Demodulation contrast limited by diffusion from a field-free layer

At each line marked "Predict", stop and work out the next step before reading on.

1. The model and the quantity sought

Holes are the minority carriers in a uniform n-type layer that fills 0 ≤ x ≤ L. We take the layer to be free of electric field and of recombination. The holes are far fewer than the electrons and move independently, with a constant diffusion coefficient D. The back, x = 0, reflects them. The front, x = L, borders a collecting region that removes each hole on arrival and adds no delay.

Light generates holes in a thin sheet at the back, at a rate per unit area

G(t) = G₀[1 + m cos ωt],

with ω = 2πf and modulation depth 0 < m ≤ 1. An oscillating quantity is written as the real part of a complex amplitude times exp(iωt). The response is linear and no hole is lost, so in the periodic steady state the collected flux is

J(t) = G₀[1 + m Re(H exp(iωt))] = G₀[1 + mC cos(ωt − φ)].   (1)

This defines the transfer function H = C exp(−iφ), its modulus C and the phase lag φ.

An ideal two-tap pixel sends the flux to tap A during the half period centred on ωt = ψ, and to tap B during the other half.

Predict: how does C enter the normalised difference of the two taps?

Integrating (1) over the two half periods gives the numbers of holes per unit area, A and B = (G₀/ω)[π ± 2mC cos(ψ − φ)], with the upper sign for A. Hence

(A − B)/(A + B) = (2/π) mC cos(ψ − φ).

The demodulation contrast, defined as the maximum of this ratio over ψ, is (2/π)mC. Instant collection would give (2/π)m, so C is the factor by which diffusion reduces the contrast. We shall find it in terms of

a = L√(ω/(2D)).   (2)

2. First route: a diffusion wave in the frequency domain

Let p(x,t) be the excess hole density. Fick's law gives the flux −D ∂p/∂x, and conservation of holes gives

∂p/∂t = D ∂²p/∂x².

Predict: what are the two boundary conditions?

The back lets no hole out, so everything generated there flows into the layer: −D ∂p/∂x = G(t) at x = 0. The front removes every hole: p = 0 at x = L.

The constant part of G sustains the profile G₀(L − x)/D, which carries the flux G₀. Write the oscillating part of p as Re[P(x) exp(iωt)]. The diffusion equation becomes

P″ = q²P, with q = √(iω/D) = (1 + i)√(ω/(2D)),

where we choose the root with positive real part. By (2), qL = (1 + i)a.

Predict: which combination of exp(qx) and exp(−qx) meets the condition at the front?

It is P = K sinh[q(L − x)], with a constant K. Its flux amplitude is

−DP′ = DKq cosh[q(L − x)].

At the back this must equal mG₀, so K = mG₀/(Dq cosh qL). At the front the hyperbolic cosine equals 1, and the flux amplitude is mG₀/cosh qL. Comparison with (1) gives

H = 1/cosh(L√(iω/D)) = 1/cosh[(1 + i)a].   (3)

Predict: is the modulus of the denominator just cosh a?

It is not, because the imaginary part of the argument contributes too. The addition theorem gives

cosh[(1 + i)a] = cosh a cos a + i sinh a sin a.

The squared modulus is cosh²a cos²a + sinh²a sin²a. With cosh²a = 1 + sinh²a this becomes sinh²a + cos²a. Now use sinh²a = (cosh 2a − 1)/2 and cos²a = (1 + cos 2a)/2:

C = √[2/(cosh 2a + cos 2a)].   (4)

For the phase, write the denominator of (3) as ½ exp[(1 + i)a] times 1 + exp[−2(1 + i)a]. The last factor has a positive real part, so the lag that rises continuously from zero is

φ = a − arctan[sin 2a/(exp(2a) + cos 2a)].   (5)

3. Second route: the arrival time of one hopping hole

This route uses neither the diffusion equation nor its solution. Follow one hole created at the back at time zero, and let h(t) be the probability density of its arrival time at the front. Independent holes add, so the mean collected flux is the integral of h(t′)G(t − t′) over t′ from 0 to ∞. Comparison with (1) gives

H = ∫ h(t) exp(−iωt) dt, from t = 0 to ∞.   (6)

Predict: if every hole took the same time to cross, how much contrast would be lost?

None. For a fixed delay t₀, (6) gives H = exp(−iωt₀), whose modulus is 1. A loss of contrast requires a spread of arrival times.

To find that spread, divide the layer into s ≥ 2 cells of width Δ = L/s. The hole hops without memory to each neighbouring cell at a rate k. Far from the walls its mean square displacement grows as 2kΔ²t, which we equate to 2Dt by choosing k = D/Δ². From cell 1 there is no backward hop. From cell s, whose centre is half a cell from the front, we let the hole escape at the rate 2k.

The probabilities wⱼ(t) of finding the hole in cell j obey

dwⱼ/dt = −k(2wⱼ − wⱼ₋₁ − wⱼ₊₁), j = 1, …, s,

where the conventions w₀ = w₁ and wₛ₊₁ = −wₛ express the two end rules. In matrix form, dw/dt = −Mw. The matrix M has the diagonal k, 2k, …, 2k, 3k, the entries −k next to the diagonal, and zeros elsewhere. Initially w is the unit vector e₁ of cell 1, and the arrival density is h = 2kwₛ.

Predict: what are the eigenvalues of M?

Try components cos[(j − ½)θ], which satisfy the rule at the back. The rule at the front requires cos sθ = 0, and substitution gives the eigenvalue 2k(1 − cos θ). We obtain s distinct positive eigenvalues:

λₙ = 4k sin²(θₙ/2), θₙ = (2n − 1)π/(2s), n = 1, …, s.   (7)

Since they are positive, all wⱼ decay to zero. Adding the rate equations shows that the total probability in the layer falls at the rate h. Thus h integrates to 1, and H = 1 at ω = 0.

Now transform the rate equations as in (6), calling the transform of w the vector W. Integration by parts gives (M + iωI)W = e₁, where I is the unit matrix, and H = 2kWₛ.

Predict: when Cramer's rule is solved for Wₛ, does the numerator depend on ω?

It does not. Deleting the first row and last column of M + iωI leaves a triangular matrix with −k all along its diagonal. Its determinant is (−k)ˢ⁻¹, and the sign of the cofactor turns this into kˢ⁻¹. So H = 2kˢ/det(M + iωI). The determinant is the product of the factors λₙ + iω, and H = 1 at ω = 0 shows that 2kˢ is the product of the λₙ. Therefore

H = ∏ λₙ/(λₙ + iω), n = 1, …, s.   (8)

Next let s → ∞ at fixed L and D. For each n, (7) tends to

λₙ = (2n − 1)²π²D/(4L²).   (9)

The inequality sin y ≥ 2y/π on 0 ≤ y ≤ π/2 gives ω/λₙ ≤ ωL²/[D(2n − 1)²] for every s. This bound has a finite sum over n, so by dominated convergence the limit may be taken factor by factor. With ω = 2a²D/L²,

1/H = ∏ [1 + 8ia²/((2n − 1)²π²)], n = 1, 2, ….   (10)

Predict: which function has this product?

Euler's product, valid for all complex z, is cosh z = ∏ [1 + 4z²/((2n − 1)²π²)]. Setting z² = 2ia², that is z = (1 + i)a, turns (10) into (3). To get the modulus, multiply by the complex conjugate and use 2 cosh u cosh v = cosh(u + v) + cosh(u − v):

1/C² = cosh[(1 + i)a] cosh[(1 − i)a] = (cosh 2a + cos 2a)/2.

This is (4) again.

4. Reading the result

Predict: does the term cos 2a make the contrast oscillate with frequency?

It does not. By (8), 1/C² is the product of the factors 1 + ω²/λₙ², each of which increases with ω. The contrast falls monotonically.

Each factor in (8) is the transform of an exponential density λₙ exp(−λₙt). The arrival time is therefore distributed as a sum of independent exponential waiting times. With the rates (9), its mean and variance are

τ = Σ 1/λₙ = L²/(2D), σ² = Σ 1/λₙ² = L⁴/(6D²).

For small a the lag is φ ≈ ωτ = a², and C ≈ 1 − ω²σ²/2 = 1 − a⁴/3. To leading order, the mean sets the lag and the spread sets the loss. For large a, the term exp(2a)/2 dominates the denominator of (4), and C ≈ 2 exp(−a).

Take a model n-type silicon layer with an assumed hole diffusion coefficient D = 12 cm²/s, modulated at f = 50 MHz. Then a = L/δ, with δ = √(2D/ω) = 2.76 µm. Equations (4) and (5) give for this model:

L = 1 µm: a = 0.362, C = 0.994, φ = 0.131 rad
L = 2 µm: a = 0.724, C = 0.919, φ = 0.501 rad
L = 5 µm: a = 1.81, C = 0.336, φ = 1.82 rad
L = 10 µm: a = 3.62, C = 0.0536, φ = 3.62 rad

At L = 5 µm the mean arrival time is 10.4 ns and its standard deviation is 8.51 ns, against a modulation period of 20 ns. For this thickness the finite product (8) with 2, 5 and 20 cells gives C = 0.3040, 0.3291 and 0.3352, while (4) gives 0.3356.

Predict: if C must be at least 0.9, how does the greatest allowed thickness change when the frequency is quadrupled?

It is halved, because C depends on L and ω through a, which is proportional to L√ω. Solving (4) gives a ≤ 0.770, which for the model at 50 MHz means L ≤ 2.13 µm.

How quickly is the contrast lost once the layer exceeds this limit? The plot shows C from (4) against L on a logarithmic axis, for D = 12 cm²/s and f = 12.5, 50 and 200 MHz: at 50 MHz it stays near 1 in thin layers, crosses 0.9 at 2.13 µm and is down to 0.336 at 5 µm. The three curves have the same shape, and each quadrupling of the frequency shifts the whole curve to half the thickness.

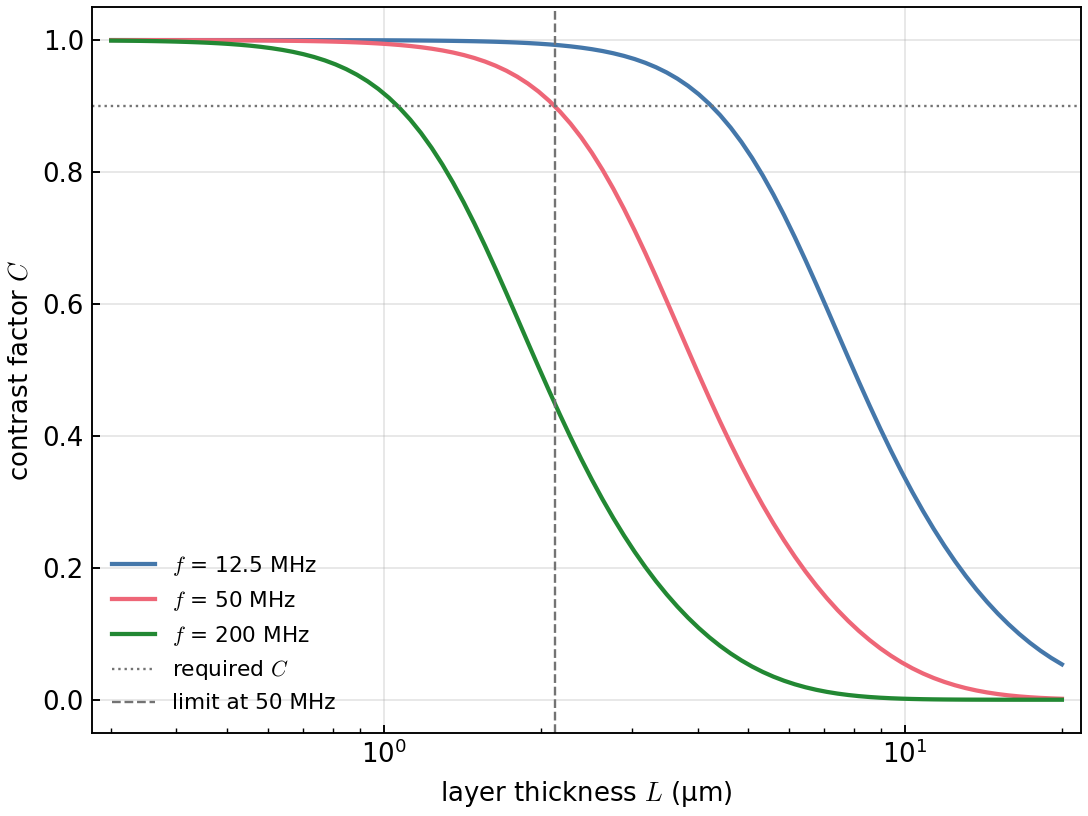

5. What each route assumes

Both routes assume one-dimensional motion of independent holes, constant D, no field and no recombination. Both place the generation at a fully reflecting back and the collection at a fully absorbing front. Equation (4) follows from these premises together with a continuum description, which each route introduces in its own way.

The first route treats the holes as a continuous density that obeys Fick's law at every point and instant. It assumes a periodic steady state and imposes the source and the sink as boundary conditions. It needs no description of an individual path.

The second route assumes unbiased hops without memory, with D defined by the mean square displacement, and takes the limit of small cells at fixed kΔ². It obtains the periodic response by adding the arrivals of holes generated at all earlier times. The escape rate 2k is a choice: with k instead, the front rule becomes wₛ₊₁ = 0 and θₙ = (2n − 1)π/(2s + 1), which leads to the same limiting rates (9) and so to the same contrast factor (4).